# Recoupling $l$, $s$ and $I$: hyperfine mixing of a fine-structure doublet

An electron with orbital angular momentum $\mathbf l$ and spin $\mathbf s$ is bound to a nucleus with spin $\mathbf I$. The spin–orbit interaction couples $\mathbf s$ to $\mathbf l$, and the isotropic part of the hyperfine interaction couples the same spin to $\mathbf I$.

**Conventions.** Angular momenta are in units of $\hbar$, so that $\mathbf l^2$ has the eigenvalue $l(l+1)$. We take $s=\tfrac12$, $l\ge1$ and $I\ge\tfrac12$. The three vectors commute with one another, and their sum $\mathbf F=\mathbf l+\mathbf s+\mathbf I$ has the quantum numbers $F$ and $M$. Clebsch–Gordan coefficients are real, with Condon–Shortley phases. Energies are divided by Planck's constant and given as frequencies.

## Problem 1. Two ways to add three angular momenta

Find the bases that diagonalise $\mathbf l\cdot\mathbf s$ and $\mathbf I\cdot\mathbf s$. For which $F$ can a scalar operator connect the two fine-structure levels?

**Solution.** Form $\mathbf j=\mathbf l+\mathbf s$ first and then add $\mathbf I$. This gives the states $|(ls)j,I;FM\rangle$, written $|\pm\rangle$ for the fine-structure levels $j=l\pm\tfrac12$. Squaring $\mathbf j$ gives $2\,\mathbf l\cdot\mathbf s=j(j+1)-l(l+1)-\tfrac34$, so $\mathbf l\cdot\mathbf s$ has the eigenvalues

$$\sigma_+=\frac l2,\qquad \sigma_-=-\frac{l+1}{2}.\tag{1}$$

Alternatively, form $\mathbf G=\mathbf s+\mathbf I$ first and add it to $\mathbf l$. This gives the states $|l,(sI)G;FM\rangle$ with $G=I\pm\tfrac12$. Squaring $\mathbf G$ shows that $\mathbf I\cdot\mathbf s$ has the eigenvalues

$$\lambda_+=\frac I2,\qquad \lambda_-=-\frac{I+1}{2}.\tag{2}$$

A scalar operator commutes with $\mathbf F$. Its matrix therefore splits into blocks of fixed $F$ and $M$, and the blocks are independent of $M$. The triangle rule $|j-I|\le F\le j+I$ holds for both values of $j$ when

$$|l-I|+\tfrac12\le F\le l+I-\tfrac12.\tag{3}$$

The triangle rule for $l$ and both values of $G$ gives the same range. Within it, each block is a $2\times2$ matrix in either basis. The remaining values, $F=l+I+\tfrac12$ and, if $l\ne I$, $F=|l-I|-\tfrac12$, have one state for each $M$ and hence no partner to mix with.

## Problem 2. The recoupling weights

Express the weight of $|l,(sI)G;FM\rangle$ in $|(ls)j,I;FM\rangle$ through a 6j symbol. Show that one number fixes all four weights of a $2\times2$ block.

**Solution.** Expand both states in the product states $|m_l,m_s,m_I\rangle$. Each coupling step supplies one Clebsch–Gordan coefficient, so the overlap is

$$\begin{aligned}U_{jG}=\sum_{m_l,m_s,m_I}&\langle l\,m_l,s\,m_s|j\,m_j\rangle\,\langle j\,m_j,I\,m_I|FM\rangle\\ \times\,&\langle s\,m_s,I\,m_I|G\,m_G\rangle\,\langle l\,m_l,G\,m_G|FM\rangle,\end{aligned}$$

with $m_j=m_l+m_s$ and $m_G=m_s+m_I$. The overlap is a matrix element of the identity, which is a scalar, so it is independent of $M$. It defines the Wigner 6j symbol through

$$U_{jG}=(-1)^{l+1/2+I+F}\sqrt{(2j+1)(2G+1)}\begin{Bmatrix}l&\tfrac12&j\\ I&F&G\end{Bmatrix}.$$

The weight, meaning the probability of finding $G$ in a state of given $j$, is its square:

$$W_{jG}=(2j+1)(2G+1)\begin{Bmatrix}l&\tfrac12&j\\ I&F&G\end{Bmatrix}^2.\tag{4}$$

The real matrix $U$ connects two orthonormal bases and is therefore orthogonal. Each row and each column of $W$ then sums to 1. With rows $j=l+\tfrac12,\ l-\tfrac12$ and columns $G=I+\tfrac12,\ I-\tfrac12$, this leaves

$$W=\begin{pmatrix}p&q\\ q&p\end{pmatrix},\qquad p+q=1.\tag{5}$$

## Problem 3. Diagonal elements and the weights in closed form

Find $\langle\pm|\mathbf I\cdot\mathbf s|\pm\rangle$ and use it to determine $p$ and $q$.

**Solution.** By the projection theorem, a case of the Wigner–Eckart theorem, $\mathbf s$ acts within one level $j$ as $\mathbf j$ multiplied by $\langle\mathbf s\cdot\mathbf j\rangle/[j(j+1)]$. Squaring $\mathbf l=\mathbf j-\mathbf s$ gives

$$\mathbf s\cdot\mathbf j=\tfrac12\left[j(j+1)+\tfrac34-l(l+1)\right].$$

This equals $(j+1)/2$ for $j=l+\tfrac12$ and $-j/2$ for $j=l-\tfrac12$, so the multiplier is $\pm1/(2l+1)$. Squaring $\mathbf F=\mathbf j+\mathbf I$ gives $\mathbf I\cdot\mathbf j=K/2$, where

$$K=F(F+1)-j(j+1)-I(I+1).$$

Writing $K_\pm$ for its value at $j=l\pm\tfrac12$, we obtain

$$\langle\pm|\mathbf I\cdot\mathbf s|\pm\rangle=\pm\frac{K_\pm}{2(2l+1)}.\tag{6}$$

The same element is the mean of the eigenvalues (2), taken with the weights (5). For the state $|+\rangle$,

$$p\lambda_++q\lambda_-=\left(I+\tfrac12\right)p-\frac{I+1}{2}=\frac{K_+}{2(2l+1)}.$$

Solve for $p$ and use $K_++(I+1)(2l+1)=(F+\tfrac12)^2-(l-I)^2$:

$$p=\frac{(F+\frac12)^2-(l-I)^2}{(2l+1)(2I+1)},\qquad q=\frac{(l+I+1)^2-(F+\frac12)^2}{(2l+1)(2I+1)}.\tag{7}$$

Through (4) and (5), these expressions give the squares of all four 6j symbols. The second row of $W$ yields $q\lambda_++p\lambda_-=-K_-/[2(2l+1)]$, in agreement with (6).

## Problem 4. The element that mixes the levels

Find $w=\langle+|\mathbf I\cdot\mathbf s|-\rangle$ in the range (3), and then $\langle+|\mathbf I\cdot\mathbf l|-\rangle$.

**Solution.** Insert the $G$ basis, in which $\mathbf I\cdot\mathbf s$ is diagonal. With the first index of $U$ labelling $j$ and the second labelling $G$,

$$w=U_{++}U_{-+}\,\lambda_++U_{+-}U_{--}\,\lambda_-.$$

The rows of $U$ are orthogonal, so the two products of overlaps are equal and opposite. By (5), each has the magnitude $\sqrt{pq}$. Hence

$$|w|=(\lambda_+-\lambda_-)\sqrt{pq}=\left(I+\tfrac12\right)\sqrt{pq}.$$

Factor the differences of squares in (7). The factor $2I+1$ cancels, leaving

$$|w|=\frac{\sqrt{(l+I+F+\frac32)(l+I-F+\frac12)(l-I+F+\frac12)(I+F-l+\frac12)}}{2(2l+1)}.\tag{8}$$

The sign of $w$ depends on the relative phase of $|+\rangle$ and $|-\rangle$, and we take $w>0$.

The operator $\mathbf I\cdot\mathbf j=\mathbf I\cdot\mathbf l+\mathbf I\cdot\mathbf s$ is diagonal in $j$. Its off-diagonal element vanishes, so

$$\langle+|\mathbf I\cdot\mathbf l|-\rangle=-w.\tag{9}$$

## Problem 5. The Hamiltonian of a p electron

Restrict the states to one doublet with $l=1$, in zero external field, and let the nucleus couple through its magnetic dipole moment alone. Take

$$H=\tfrac23\Delta\,(\mathbf l\cdot\mathbf s+1)+a_c\,\mathbf I\cdot\mathbf s+a\,(\mathbf I\cdot\mathbf l+D),\tag{10}$$

$$D=3(\mathbf I\cdot\mathbf n)(\mathbf s\cdot\mathbf n)-\mathbf I\cdot\mathbf s.$$

Here $\mathbf n$ is the unit vector from the nucleus to the electron and $\Delta$ is the fine-structure splitting. The constant $a_c$ is an effective isotropic coupling, and $a$ is the common strength of the orbital and spin-dipolar couplings. Both are taken to be independent of $j$. Find the $2\times2$ block of $H$.

**Solution.** By (1), $\sigma_+=\tfrac12$ and $\sigma_-=-1$, so the first term places $j=\tfrac32$ at $\Delta$ and $j=\tfrac12$ at zero.

To treat $D$, use the Wigner–Eckart theorem: within $l=1$, two symmetric traceless orbital tensors of rank 2 are proportional. For Cartesian components $i$ and $k$,

$$3n_in_k-\delta_{ik}\;\to\;\kappa\left[\tfrac32(l_il_k+l_kl_i)-2\delta_{ik}\right].$$

Fix $\kappa$ with the $zz$ component in the state $m_l=0$. With $x=n_z$, the left side averages to $\tfrac32\int_{-1}^{1}(3x^2-1)x^2\,dx=\tfrac45$. The right side is $-2\kappa$, so $\kappa=-\tfrac25$. Contracting with $I_is_k$ gives

$$D=-\tfrac35\left[(\mathbf I\cdot\mathbf l)(\mathbf l\cdot\mathbf s)+(\mathbf l\cdot\mathbf s)(\mathbf I\cdot\mathbf l)\right]+\tfrac45\,\mathbf I\cdot\mathbf s.$$

Since $\mathbf l\cdot\mathbf s$ is diagonal, any two states $\alpha,\beta$ of the block obey

$$\langle\alpha|\mathbf I\cdot\mathbf l+D|\beta\rangle=\left[1-\tfrac35(\sigma_\alpha+\sigma_\beta)\right]\langle\alpha|\mathbf I\cdot\mathbf l|\beta\rangle+\tfrac45\langle\alpha|\mathbf I\cdot\mathbf s|\beta\rangle.$$

Equations (6) and (9), with $\mathbf I\cdot\mathbf l=K/2-\mathbf I\cdot\mathbf s$ on the diagonal, supply all the entries:

| $\alpha,\beta$ | $\mathbf I\cdot\mathbf s$ | $\mathbf I\cdot\mathbf l$ | $\mathbf I\cdot\mathbf l+D$ |
|---|---|---|---|
| $+,+$ | $\frac{1}{6}K_+$ | $\frac{1}{3}K_+$ | $\frac{4}{15}K_+$ |
| $-,-$ | $-\frac{1}{6}K_-$ | $\frac{2}{3}K_-$ | $\frac{4}{3}K_-$ |
| $+,-$ | $w$ | $-w$ | $-w/2$ |

The block is therefore

$$H_F=\begin{pmatrix}\nu_+&V\\ V&\nu_-\end{pmatrix},\qquad \nu_+=\Delta+\tfrac12A_+K_+,\qquad \nu_-=\tfrac12A_-K_-,$$

with the hyperfine constants $A_\pm$ and the mixing element $V$ given by

$$A_+=\frac{a_c}{3}+\frac{8a}{15},\qquad A_-=-\frac{a_c}{3}+\frac{8a}{3},\qquad V=\left(a_c-\frac a2\right)w.\tag{11}$$

The recoupling element (8) thus carries the whole $F$ dependence of $V$.

## Problem 6. Level shifts and admixture

For $d=\nu_+-\nu_->0$, find the eigenvalues of $H_F$ and the weight $\eta$ of the other fine-structure level in each eigenstate.

**Solution.** The eigenvalues sum to the trace, so write them as $\nu_++\delta$ and $\nu_--\delta$. The characteristic equation becomes $\delta(d+\delta)=V^2$, whose non-negative root is

$$\delta=\sqrt{(d/2)^2+V^2}-d/2.\tag{12}$$

The two levels move apart by equal amounts. The characteristic equation also gives $V^2/d-\delta=\delta^2/d$. The second-order estimate $V^2/d$ therefore exceeds $\delta$ by at most $V^4/d^3$.

In the upper eigenstate, the amplitude of $|-\rangle$ divided by that of $|+\rangle$ is $V/(d+\delta)$. The square of this ratio is $\delta/(d+\delta)$, and normalisation gives

$$\eta=\frac{\delta}{d+2\delta}.\tag{13}$$

By orthogonality, the lower eigenstate contains $|+\rangle$ with the same weight.

## Problem 7. Mixing of $2p_{1/2}$ and $2p_{3/2}$ in a model of $^7$Li

Model the $2p$ doublet of $^7$Li by (10) with the assumed parameters $I$ = 1.5, $\Delta$ = 10 GHz, $a_c$ = −30 MHz and $a$ = 15 MHz. All results below belong to this model. Find the recoupling weights, the level shifts and their effect on the hyperfine intervals.

**Solution.** The range (3) contains $F=1$ and $F=2$. The states with $F=0$ and $F=3$ belong to $2p_{3/2}$ and remain unmixed.

Equation (7) reduces to $p=F(F+1)/12$. At $F=1$, the $2p_{3/2}$ state has the weight $\tfrac16$ in $G=2$ and $\tfrac56$ in $G=1$, and the $2p_{1/2}$ state has these weights interchanged. At $F=2$, all four weights are $\tfrac12$.

The product under the root in (8) is $5\cdot2\cdot1\cdot2$ for $F=1$ and $6\cdot1\cdot2\cdot3$ for $F=2$, and the denominator is 6. Equation (11) gives $A_+$ = −2 MHz, $A_-$ = 50 MHz and $V/w$ = −37.5 MHz. With (12) and (13), the two blocks have these values:

| Quantity | $F=1$ | $F=2$ |
|---|---|---|
| $K_+$ | $-11/2$ | $-3/2$ |
| $K_-$ | $-5/2$ | $3/2$ |
| $w$ | $\sqrt5/3$ | $1$ |
| $V$ (MHz) | −28.0 | −37.5 |
| $d$ (GHz) | 10.068 | 9.964 |
| $\delta$ (kHz) | 77.6 | 141 |
| $\eta$ | 7.71 × 10⁻⁶ | 1.42 × 10⁻⁵ |

The larger of the two bounds $V^4/d^3$ on the error of the second-order estimate is 2.0 Hz.

Let $\nu(F)$ be the energy of the hyperfine level $F$ within one fine-structure level. Because $K(F)-K(F-1)=2F$, the diagonal elements alone give $\nu(F)-\nu(F-1)=A_\pm F$, the Landé interval rule. Define an apparent constant for each interval by $A_{\rm app}=[\nu(F)-\nu(F-1)]/F$. Mixing raises the $2p_{3/2}$ levels with $F=1,2$ by the shifts $\delta_1,\delta_2$ and lowers their $2p_{1/2}$ partners by the same amounts, so:

| Level | Interval in $F$ | $A_{\rm app}$ | Value (MHz) |
|---|---|---|---|
| $2p_{1/2}$ | 1 to 2 | $A_--(\delta_2-\delta_1)/2$ | 49.968 |
| $2p_{3/2}$ | 0 to 1 | $A_++\delta_1$ | -1.922 |
| $2p_{3/2}$ | 1 to 2 | $A_++(\delta_2-\delta_1)/2$ | -1.968 |
| $2p_{3/2}$ | 2 to 3 | $A_+-\delta_2/3$ | -2.047 |

The constant read from the $2p_{1/2}$ interval lies 31.8 kHz below $A_-$. In $2p_{3/2}$, the three apparent constants span $\delta_1+\delta_2/3$ = 125 kHz, which is 6.2 percent of $|A_+|$. In this model, admixtures of 7.71 × 10⁻⁶ and 1.42 × 10⁻⁵ thus break the interval rule: no single hyperfine constant reproduces the three $2p_{3/2}$ intervals.

The interval rule is broken by the shifts $\delta\approx V^2/d$, so the size of the violation depends on the fine-structure splitting. The figure shows the three apparent constants of $2p_{3/2}$ against $\Delta$ at fixed $I$ = 1.5, $a_c$ = −30 MHz and $a$ = 15 MHz, with a vertical line at the model's $\Delta$ = 10 GHz. Their spread falls roughly as $1/\Delta$, and all three approach $A_+$ = −2 MHz, those of the two intervals with lower $F$ from above and the third from below.

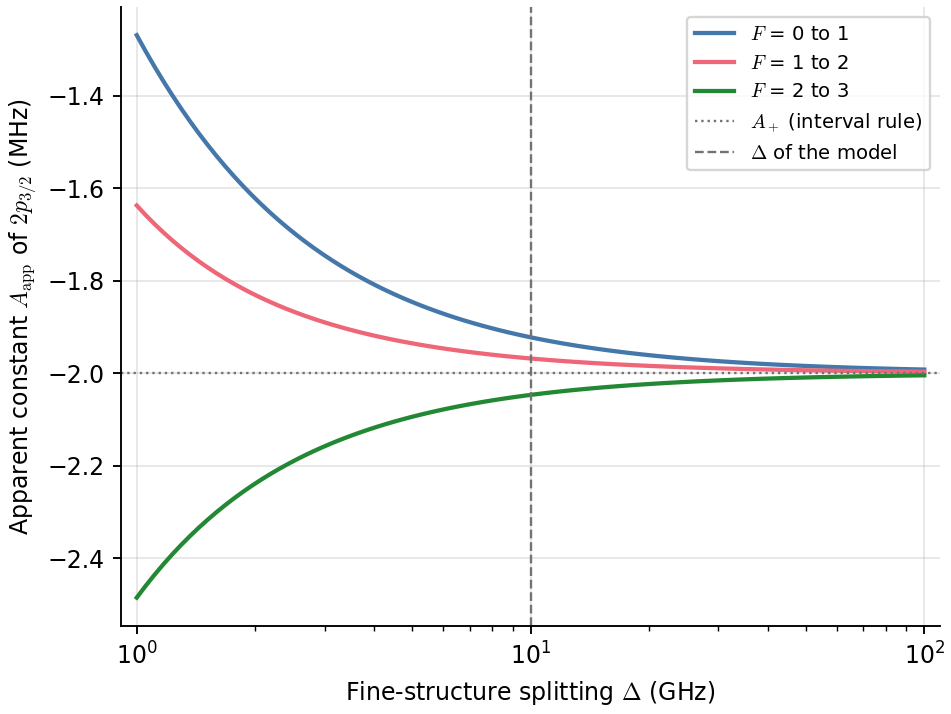

